# Floating-body amplification of band-to-band leakage

**Student:** Band-to-band tunnelling at the drain puts a hole current $I_b$ into the body of an n-channel transistor. One electron enters the drain for each hole, so the drain leaks $I_b$. What is there to amplify?

**Lecturer:** The holes have to leave. If the body has no contact, they leave through the source junction, and a source junction that lets holes out also lets electrons in. Those electrons reach the drain and add to the leakage. The claim to prove is

$$I_D=\frac{(1+\beta)\,I_b}{1-\beta(M-1)} .$$

Here $\beta$ is the electron-to-hole current ratio of the source junction, and $M$ is the factor by which impact ionisation multiplies the injected electron current.

**Student:** Then state what you assume, so that I know what to attack.

**Lecturer:** All currents are positive magnitudes, and $I_D$ is the conventional current entering at the drain terminal. The premises are these.

1. The state is steady, the body has no contact, and no current crosses the gate insulator.
2. Tunnelling takes electrons from the valence band of the body to the conduction band of the drain. It leaves a hole current $I_b$ in the body and delivers an equal electron current to the drain. The carriers it makes cause no ionisation.
3. Holes leave the body through the source junction, as a current $I_h$, and not through the drain junction.
4. The source injects an electron current $I_n=\beta I_h$, with $\beta>0$ taken at the steady body potential.
5. Nothing recombines in the body or in the junction regions. The injected electron current arrives at the drain as $MI_n$, with $M\ge 1$, and every hole made on the way joins the body.

## The hole balance

**Student:** Premise 5 forbids recombination. Where do the holes go, then?

**Lecturer:** Into the n-type source, where they recombine beyond the junction region or at the contact. The premise covers the body and the junction regions, so it does not forbid that.

Now count holes in the body. Tunnelling supplies $I_b$. Ionisation creates one hole with each extra electron, and the extra electron current is $MI_n-I_n$, so it supplies $(M-1)I_n$. The source removes $I_h$. In the steady state the stored charge is constant, hence

$$I_h=I_b+(M-1)I_n .$$

Insert $I_n=\beta I_h$ and collect the terms in $I_h$:

$$I_h\,[1-\beta(M-1)]=I_b .$$

**Student:** You are about to divide by that bracket. It could be zero or negative.

**Lecturer:** Not in a steady state with tunnelling. Both $I_b$ and $I_h$ are positive, so the bracket equals the positive ratio $I_b/I_h$. Therefore $\beta(M-1)<1$, and

$$I_h=\frac{I_b}{1-\beta(M-1)},\qquad I_n=\frac{\beta I_b}{1-\beta(M-1)} .$$

## The drain current, counted twice

**Student:** The drain receives tunnelled electrons, injected electrons and ionisation electrons. I suspect you will count something twice.

**Lecturer:** Then count at both ends. At the source, electrons going in and holes coming out carry conventional current in the same direction. The terminal current there is

$$I_S=I_n+I_h=(1+\beta)I_h=\frac{(1+\beta)I_b}{1-\beta(M-1)} .$$

At the drain, the tunnelled electrons bring $I_b$. The injected electrons and their ionisation partners together bring $MI_n$. So

$$I_D=I_b+MI_n=I_b\,\frac{1-\beta(M-1)+M\beta}{1-\beta(M-1)}=\frac{(1+\beta)I_b}{1-\beta(M-1)} .$$

The two counts agree, as charge conservation requires when no other terminal carries current.

**Student:** If I switch ionisation off, $M=1$ and the factor is $1+\beta$. Why does ionisation enter through a denominator rather than as one more factor $M$?

**Lecturer:** Because it closes a loop. Hold $\beta$ at its steady value. A hole current $I_b$ leaving through the source brings in electrons $\beta I_b$, which make new holes $\beta(M-1)I_b$. These leave too and bring in more electrons. With $f=\beta(M-1)$, the total hole current is

$$I_h=I_b\,(1+f+f^2+\cdots)=\frac{I_b}{1-f},$$

and the series converges because $0\le f<1$ has been shown.

## Does the steady state exist?

**Student:** You showed that $f<1$ if a steady state exists. You have not shown that one exists, or that the body would settle there.

**Lecturer:** That needs a law for the junction. Let $V$ be the rise of the body potential above its value in equilibrium with the source, and put $v=qV/k_BT$, where $q$ is the elementary charge. Suppose acceptors fix the hole density in the neutral part of the body, so that the hole quasi-Fermi level moves with the potential. Suppose also that carriers obey Boltzmann statistics and that the drain bias suppresses electron return from the drain. Then

$$I_n=I_{n0}\,e^{v},\qquad I_h=I_{h0}\,(e^{v}-1).$$

**Student:** Why is there a $-1$ in one law and not in the other?

**Lecturer:** Holes are exchanged between body and source, and their net flow vanishes at $V=0$. Electrons cross from source to drain, and with no return flow a current $I_{n0}$ remains at $V=0$.

Write $r=I_{n0}/I_{h0}$. The operating ratio is

$$\beta=\frac{I_n}{I_h}=\frac{r}{1-e^{-v}} .$$

Let $C>0$ be the body capacitance, and hold $I_b$ and $M$ fixed. Out of the steady state the hole balance reads

$$C\frac{dV}{dt}=I_b+(M-1)I_n-I_h=I_b+I_{h0}-K I_{h0}e^{v},\qquad K=1-r(M-1).$$

If $K>0$, the right side falls as $v$ rises and has one zero, at

$$e^{v}=\frac{I_b+I_{h0}}{K I_{h0}} .$$

Since $K\le 1$ and $I_b>0$, this zero lies at $v>0$. Below it $V$ rises and above it $V$ falls, so the steady state is stable. If $K\le 0$, the right side stays positive for every $v$. The body potential then keeps rising under these laws, and no steady state exists.

**Student:** But $I_{n0}$ flows even without tunnelling. Your formula seems to credit all of $I_D$ to $I_b$.

**Lecturer:** It gives the total current, with $\beta$ taken at the operating point. To separate the parts, insert the solution for $e^v$:

$$I_D=(1+r)I_{h0}e^{v}-I_{h0}=\frac{(1+r)(I_b+I_{h0})}{K}-I_{h0}=\frac{(1+r)I_b+M I_{n0}}{K}.$$

The last step uses $(1+r)-K=rM$ and $rI_{h0}=I_{n0}$. The term with $I_{n0}$ is the current that remains when $I_b=0$. The other term is the part added by tunnelling.

## A silicon sheet with a short gate

**Student:** Give me numbers, and tell me where $M$ comes from.

**Lecturer:** Take a model silicon gate-all-around sheet with gate length $L$ = 15 nm at 300 K. Let electrons ionise at a uniform rate $\alpha$ per unit length under the gate, and let holes not ionise. With $x$ running from source to drain, the electron current $I(x)$ started by injection obeys

$$\frac{dI}{dx}=\alpha I,\qquad I(0)=I_n,\qquad\text{so}\qquad M=\frac{I(L)}{I_n}=e^{\alpha L}.$$

The assumed parameters are $\alpha$ = 6000 cm$^{-1}$, $I_b$ = 1 pA, $I_{h0}$ = 0.01 pA and $I_{n0}$ = 0.4 pA, the currents being those of one sheet. The formulas then give, in order:

| Quantity | Value |
|---|---|
| $M-1=e^{\alpha L}-1$ | 0.00904 |
| $r=I_{n0}/I_{h0}$ | 40 |
| $K=1-r(M-1)$ | 0.638 |
| $V=(k_BT/q)\ln[(I_b+I_{h0})/(KI_{h0})]$ | 131 mV |
| $\beta=r/(1-e^{-v})$ | 40.3 |
| $f=\beta(M-1)$ | 0.364 |
| $I_h=I_b/(1-f)$ | 1.57 pA |
| $I_n=\beta I_h$ | 63.3 pA |

The total drain leakage is

$$I_D=\frac{(1+\beta)I_b}{1-f},$$

which is 64.9 pA, or 64.9 times the tunnelling current.

**Student:** An ionisation probability below one percent per electron cannot matter.

**Lecturer:** Compare with the same $\beta$ and no ionisation. The factor would be $1+\beta$ = 41.3, so ionisation raises the leakage by a further factor $1/(1-f)$ = 1.57. The small number $M-1$ enters multiplied by $\beta$.

The ionisation rate $\alpha$ is varied in the plot of the steady drain leakage $I_D$, with $L$ = 15 nm, $I_b$ = 1 pA, $I_{h0}$ = 0.01 pA and $I_{n0}$ = 0.4 pA held fixed. The leakage leaves its value without ionisation slowly at first, then climbs ever more steeply. Just beyond the right edge, at $\alpha$ = 1.65 × 10⁴ cm$^{-1}$, $K$ reaches zero and the steady state is lost.

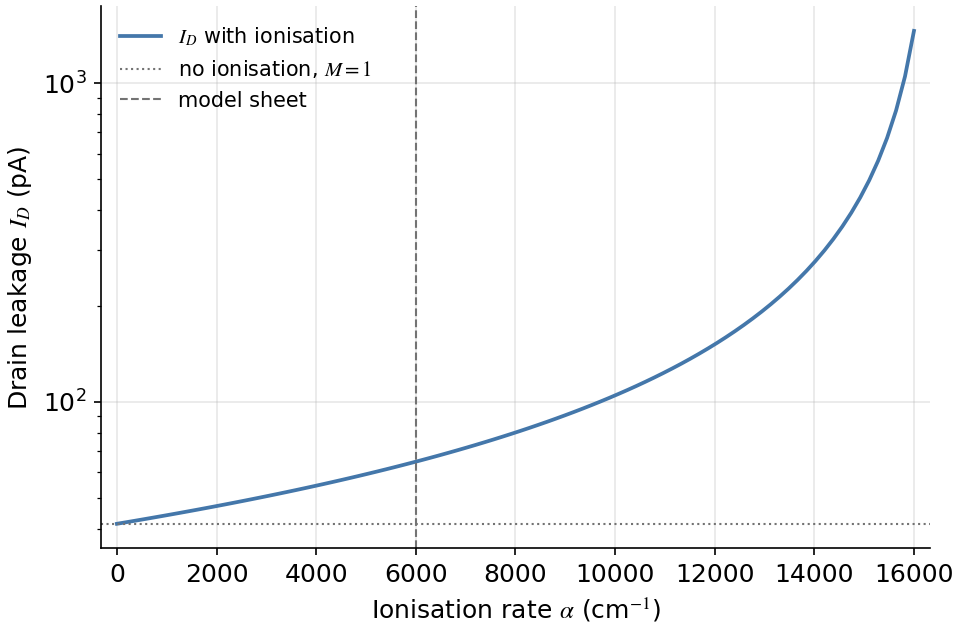

**Student:** And how much of the total would flow without tunnelling?

**Lecturer:** The term $MI_{n0}/K$ is 0.632 pA. Tunnelling adds $(1+r)I_b/K$ = 64.2 pA, and the two sum to the total.

**Student:** One last objection. The body potential has risen, which reduces the potential drop to the drain. Is tunnelling still possible in energy?

**Lecturer:** Elastic tunnelling requires the valence-band edge in the body to lie above the conduction-band edge in the drain. Let the conduction-band edge fall by $\Delta_0$ from body to drain at $V=0$, with an assumed $\Delta_0$ = 1.5 eV. For the gap of the sheet, the model takes the bulk silicon gap $E_g$ = 1.12 eV at 300 K (compiled value, Wing 2021). The overlap at the steady potential is

$$\Delta_0-qV-E_g ,$$

which is 0.249 eV. It is positive, so the energy condition holds at the operating point where $I_b$ was specified. For this model sheet, the tunnelling current of 1 pA therefore goes with a steady drain leakage of 64.9 pA.